# Elmore delay as an upper bound on the half-swing delay

A driver charges a lumped load through a short unbranched net. The Elmore delay $T_D$ of the load is a sum of $RC$ products, while the time at which the load reaches half of its final voltage solves a transcendental equation as soon as there are two different time constants. This page proves that the sum bounds that time from above, and that $T_D$ minus one standard deviation bounds it from below.

## Circuit, conventions and result

Number the nodes $1,\dots,n$ from the driver to the load. Resistor $R_k>0$ joins node $k-1$ to node $k$, and capacitor $C_k>0$ joins node $k$ to ground. Node 0 is an ideal voltage source, $R_1$ includes the driver resistance, and $C_n$ is the load. All elements are linear and constant. The capacitors start empty, and the source steps from 0 to 1 at $t=0$, with voltages measured in units of the swing.

Write $v(t)$ for the load voltage and $h=dv/dt$ for its derivative, which is the impulse response. The half-swing delay $t_{1/2}$ is defined by $v(t_{1/2})=1/2$.

With $\mathbf C=\mathrm{diag}(C_1,\dots,C_n)$ and the conductance matrix $\mathbf G$, Kirchhoff's current law gives

$$\mathbf C\,\dot{\mathbf v}=-\mathbf G\mathbf v+\mathbf g\,v_0,\qquad \mathbf g=(1/R_1,0,\dots,0)^T .$$

The transfer function to the load is $H(s)=[(s\mathbf C+\mathbf G)^{-1}\mathbf g]_n$. Two facts fix its form.

- $\mathbf C^{-1/2}\mathbf G\mathbf C^{-1/2}$ is symmetric and positive definite. Its eigenvalues are therefore positive numbers $1/\tau_k$, and $\det(s\mathbf C+\mathbf G)$ is proportional to $\prod_k(1+s\tau_k)$.
- $s\mathbf C+\mathbf G$ is tridiagonal. Deleting its first row and last column leaves a triangular matrix with diagonal $-1/R_2,\dots,-1/R_n$, so the numerator of $H$ does not depend on $s$.

At $s=0$ every node sits at the source voltage, so $H(0)=1$ and

$$H(s)=\prod_{k=1}^{n}\frac{1}{1+s\tau_k}.$$

Hence $h$ is the convolution of the densities $\tau_k^{-1}e^{-t/\tau_k}$. It is positive for $t>0$ and has unit area, so it can be read as the probability density of a time $T$. Then $v(t)=P(T\le t)$, and $t_{1/2}$ is the median of $T$. Expanding $\ln H$ about $s=0$ gives the mean and the variance:

$$T_D=\sum_k\tau_k,\qquad \sigma^2=\sum_k\tau_k^2 .$$

The mean also follows from the elements. Since $\mathbf G^{-1}\mathbf g=(1,\dots,1)^T$,

$$T_D=-H'(0)=[\mathbf G^{-1}\mathbf C\,\mathbf G^{-1}\mathbf g]_n=\sum_{k=1}^{n}C_k\sum_{j=1}^{k}R_j ,$$

because $(\mathbf G^{-1})_{nk}$ is the resistance shared by the paths from the source to nodes $n$ and $k$.

**Result.**

$$\boxed{\,T_D-\sigma\;\le\; t_{1/2}\;<\;T_D\,}$$

The left side is not negative, since $\sum\tau_k^2\le(\sum\tau_k)^2$.

## Route 1: frequency domain

### Upper bound

Let $\varphi(\omega)=\langle e^{i\omega T}\rangle=H(-i\omega)$. The Gil-Pelaez inversion theorem, for a continuous distribution function and a finite mean, states

$$v(t)=\frac12-\frac1\pi\int_0^\infty\frac{\mathrm{Im}\,[e^{-i\omega t}\varphi(\omega)]}{\omega}\,d\omega .$$

Put $t=T_D=\sum\tau_k$ and separate modulus and phase:

$$e^{-i\omega T_D}\varphi(\omega)=A(\omega)\,e^{-i\psi(\omega)},$$

$$A=\prod_k(1+\omega^2\tau_k^2)^{-1/2},\qquad \psi=\sum_k\left[\omega\tau_k-\arctan(\omega\tau_k)\right].$$

Therefore

$$v(T_D)-\frac12=\frac1\pi\int_0^\infty\frac{A(\omega)\sin\psi(\omega)}{\omega}\,d\omega .$$

The integral converges absolutely. Near $\omega=0$ the phase grows as $\omega^3$, and at large $\omega$ the integrand is bounded by $1/(\omega^2\tau_1)$.

To find its sign, use the phase as the variable. Its derivative is

$$\psi'(\omega)=\sum_k\frac{\omega^2\tau_k^3}{1+\omega^2\tau_k^2}>0 ,$$

so $\psi$ rises from 0 to infinity, and

$$v(T_D)-\frac12=\frac1\pi\int_0^\infty W\sin\psi\,d\psi,\qquad W=\frac{A}{\omega\,\psi'(\omega)} .$$

$A$ falls with $\omega$, and every term of $\omega\psi'$ rises with $\omega$. So $W$ is positive and strictly decreasing, also as a function of $\psi$. Pair each positive half-wave of the sine with the negative one that follows it:

$$\int_0^\infty W\sin\psi\,d\psi=\sum_{j=0}^{\infty}\int_0^{\pi}\left[W(2\pi j+x)-W(2\pi j+\pi+x)\right]\sin x\,dx>0 .$$

Thus $v(T_D)>1/2$. Since $v$ increases, $t_{1/2}<T_D$.

### Lower bound

Let $a=T_D-t_{1/2}$, which is positive by the step above. For any $b>0$, the event $T\le T_D-a$ implies $(T_D-T+b)^2\ge(a+b)^2$. Markov's inequality then gives

$$\frac12=P(T\le T_D-a)\le\frac{\sigma^2+b^2}{(a+b)^2}.$$

The choice $b=\sigma^2/a$ turns the right side into $\sigma^2/(\sigma^2+a^2)$. Hence $a\le\sigma$, which is the lower bound.

## Route 2: time domain

This route follows the shape of $h$ as the time constants are added one by one, and then compares the two sides of the median.

### The logarithmic slope is convex

Let $f_k$ be the convolution of the first $k$ exponential densities, so that $f_n=h$. Define $u_k=f_k'/f_k$. The claim is that, for $t>0$,

$$u_k'\le0,\qquad u_k''\ge0 .$$

For $k=1$, $u_1=-1/\tau_1$ is constant and the claim holds. Suppose it holds for $k$. With $b=1/\tau_{k+1}$, the next density obeys

$$f_{k+1}'=b\,(f_k-f_{k+1}),\qquad f_{k+1}(0)=0 .$$

Let $r=f_k/f_{k+1}$. Then $u_{k+1}=b(r-1)$, and it remains to show $r'<0$ and $r''>0$. From $r'/r=u_k-u_{k+1}$,

$$r'=r\,(u_k+b-br).$$

Near $t=0$, $f_k$ is a constant times $t^{k-1}$ times a power series that starts with 1. So $r$ equals $k/(bt)$ times such a series. As $t\to0^+$, $r'$ is therefore negative and $r''$ positive.

*First derivative.* Differentiation gives

$$r''=p\,r'+r\,u_k',\qquad p=u_k+b-2br .$$

This is a linear equation for $r'$ whose source term $r\,u_k'$ is not positive. Multiplied by its positive integrating factor, $r'$ cannot increase, and it starts negative. So $r'<0$ for all $t>0$.

*Second derivative.* Differentiate again:

$$r'''=p\,r''+2r'u_k'-2b\,r'^2+r\,u_k'' .$$

Replace $u_k'$ in the second term by $(r''-p\,r')/r$. The terms in $r'^2$ combine to $-2r'^2(p+br)/r$, and $p+br=u_k+b-br=r'/r$. The result is

$$r'''=\left(p+\frac{2r'}{r}\right)r''-\frac{2r'^3}{r^2}+r\,u_k'' .$$

The source term of this linear equation for $r''$ is positive, because $r'<0$ and $u_k''\ge0$. As $r''$ starts positive, it stays positive. This completes the induction.

### Upper bound from one sign change

Let $m=t_{1/2}$ and compare the density at equal distances $x$ from the median:

$$d(x)=h(m+x)-h(m-x),\qquad x>0 ,$$

with $h=0$ at negative times. For $0<x<m$ the sign of $d$ is that of

$$g(x)=\ln h(m+x)-\ln h(m-x).$$

Here $g(0)=0$, and

$$g''(x)=u_n'(m+x)-u_n'(m-x)\ge0 ,$$

since $u_n'$ does not decrease. A convex function that starts at zero can change sign at most once, from negative to positive. For $x>m$, $d(x)=h(m+x)>0$.

The median leaves equal areas on both sides, so $\int_0^\infty d\,dx=0$. As $d$ is positive beyond $m$, it must be negative somewhere before. So there is a point $x_0$ in $(0,m]$ with $d<0$ for $x<x_0$ and $d\ge0$ for almost every $x>x_0$. Then

$$T_D-m=\int_0^\infty x\,d(x)\,dx=\int_0^\infty(x-x_0)\,d(x)\,dx>0 .$$

The first equality is the mean of $T-m$ split at the median, the second uses the zero area of $d$, and the last integrand is nowhere negative apart from isolated points. Hence $t_{1/2}<T_D$.

The single sign change of $d$ is plotted for a net with the three time constants $\tau_1$, $\tau_1/2$ and $\tau_1/3$. The curve is negative up to $x_0/\tau_1=$ 1.27 and positive beyond it. The two parts enclose equal areas with the zero line, but the positive one lies farther from the median and so pulls the mean above it.

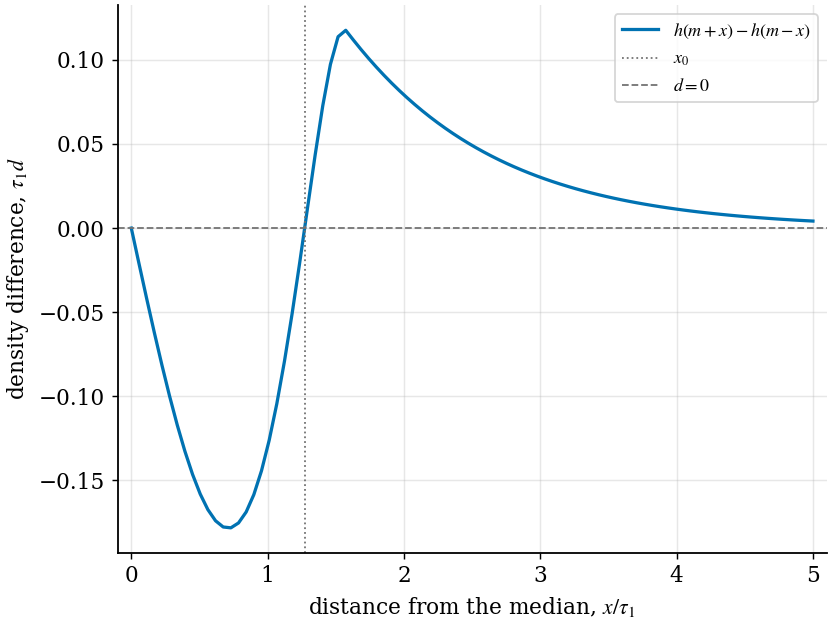

### Lower bound

The derivative of $\langle|T-a|\rangle$ with respect to $a$ is $2v(a)-1$, so the mean absolute deviation is smallest at $a=t_{1/2}$. Therefore

$$|T_D-t_{1/2}|\le\langle|T-t_{1/2}|\rangle\le\langle|T-T_D|\rangle\le\sigma .$$

The last step is the Cauchy–Schwarz inequality. This gives $t_{1/2}\ge T_D-\sigma$.

## A single load on a short net

**One time constant.** If the net is one resistor $R$ and one capacitor $C$, then $v=1-e^{-t/RC}$. So $T_D=\sigma=RC$ and $t_{1/2}=RC\ln2$, and the interval of the result runs from 0 to $RC$.

**Two time constants.** Take a model net with an assumed driver resistance $R_1=$ 2000 Ω, an assumed near-end capacitance $C_1=$ 2 fF, an assumed wire resistance $R_2=$ 300 Ω and an assumed load $C_2=$ 10 fF. The general formulas become

$$T_D=R_1(C_1+C_2)+R_2C_2,\qquad \tau_a\tau_b=R_1C_1R_2C_2,$$

$$\tau_{a,b}=\frac{T_D\pm\sqrt{T_D^2-4\tau_a\tau_b}}{2},\qquad \sigma^2=T_D^2-2\tau_a\tau_b,$$

$$v(t)=1-\frac{\tau_a e^{-t/\tau_a}-\tau_b e^{-t/\tau_b}}{\tau_a-\tau_b}.$$

Solving $v(t_{1/2})=1/2$ for this model gives the following values.

| Quantity | Value (ps) |
|---|---|
| $\tau_a$ | 26.5 |
| $\tau_b$ | 0.452 |
| lower bound $T_D-\sigma$ | 0.448 |
| half-swing delay $t_{1/2}$ | 18.9 |
| upper bound $T_D$ | 27 |

A timing budget that allots $T_D$ to this net thus leaves a margin of 8.14 ps at the half-swing point.

## What each route assumes

Both routes use linear, constant, positive resistors and grounded capacitors, empty capacitors at the start, and an ideal source step. Both take the load at the end of an unbranched net, which gives $H$ real negative poles and no zeros.

**Route 1** further uses the inversion theorem and two monotonic functions of frequency, $A$ and $\omega\psi'$. It makes no statement about the shape of $h$. Its lower bound uses a finite variance and the sign of $T_D-t_{1/2}$.

**Route 2** further uses the factorisation of $H$ into single poles at every step of the induction, because each step adds one exponential density. It needs no Fourier inversion. Its lower bound uses a finite variance and the minimum property of the median.

### Route 1 with branches

Route 1 carries over to any node $e$ of an RC tree with a grounded capacitor at every node. Along the path from the source to $e$, $H$ is the product of the voltage ratios across successive resistors. Each ratio is the response of a subtree at the node where it is driven. Diagonalising the symmetric matrix of that subtree gives the ratio as $\sum_j a_j/(s+p_j)$ with $a_j>0$ and distinct $p_j>0$. Such a sum has one zero $-z_j$ between each pair of neighbouring poles, so $p_1<z_1<p_2<\dots<p_N$. With $z_N=\infty$,

$$-\ln(\text{ratio})=\sum_j\int_{p_j}^{z_j}\frac{s\,dy}{y(y+s)} .$$

Now set $s=-i\omega$ and add the integrals of all ratios on the path. The modulus and phase of $e^{-i\omega T_D}\varphi$ follow from

$$\ln A=-\int\frac{\omega^2\,dy}{y(y^2+\omega^2)},\qquad \psi=\int\frac{\omega^3\,dy}{y^2(y^2+\omega^2)} .$$

$A$ falls with $\omega$. The integrand of $\omega\psi'$ is

$$q=\frac{\omega^3(3y^2+\omega^2)}{y^2(y^2+\omega^2)^2},\qquad \frac{\omega}{q}\frac{\partial q}{\partial\omega}=\frac{9y^4+2y^2\omega^2+\omega^4}{(3y^2+\omega^2)(y^2+\omega^2)}>0 ,$$

so $\omega\psi'$ rises. The last interval of each ratio reaches to infinity in $y$ and makes $\psi$ unbounded. The pairing of half-waves then applies unchanged. Each ratio is the transform of a positive density, so $h$ is again a probability density and the lower-bound argument holds too. With $t_{1/2}>0$, every node of the tree satisfies

$$\max(0,\,T_D-\sigma)\le t_{1/2}<T_D ,$$

where $T_D=\sum_k R_{ek}C_k$, $R_{ek}$ is the resistance shared by the paths from the source to $e$ and to $k$, and $\sigma^2$ is the variance of $h$ at $e$.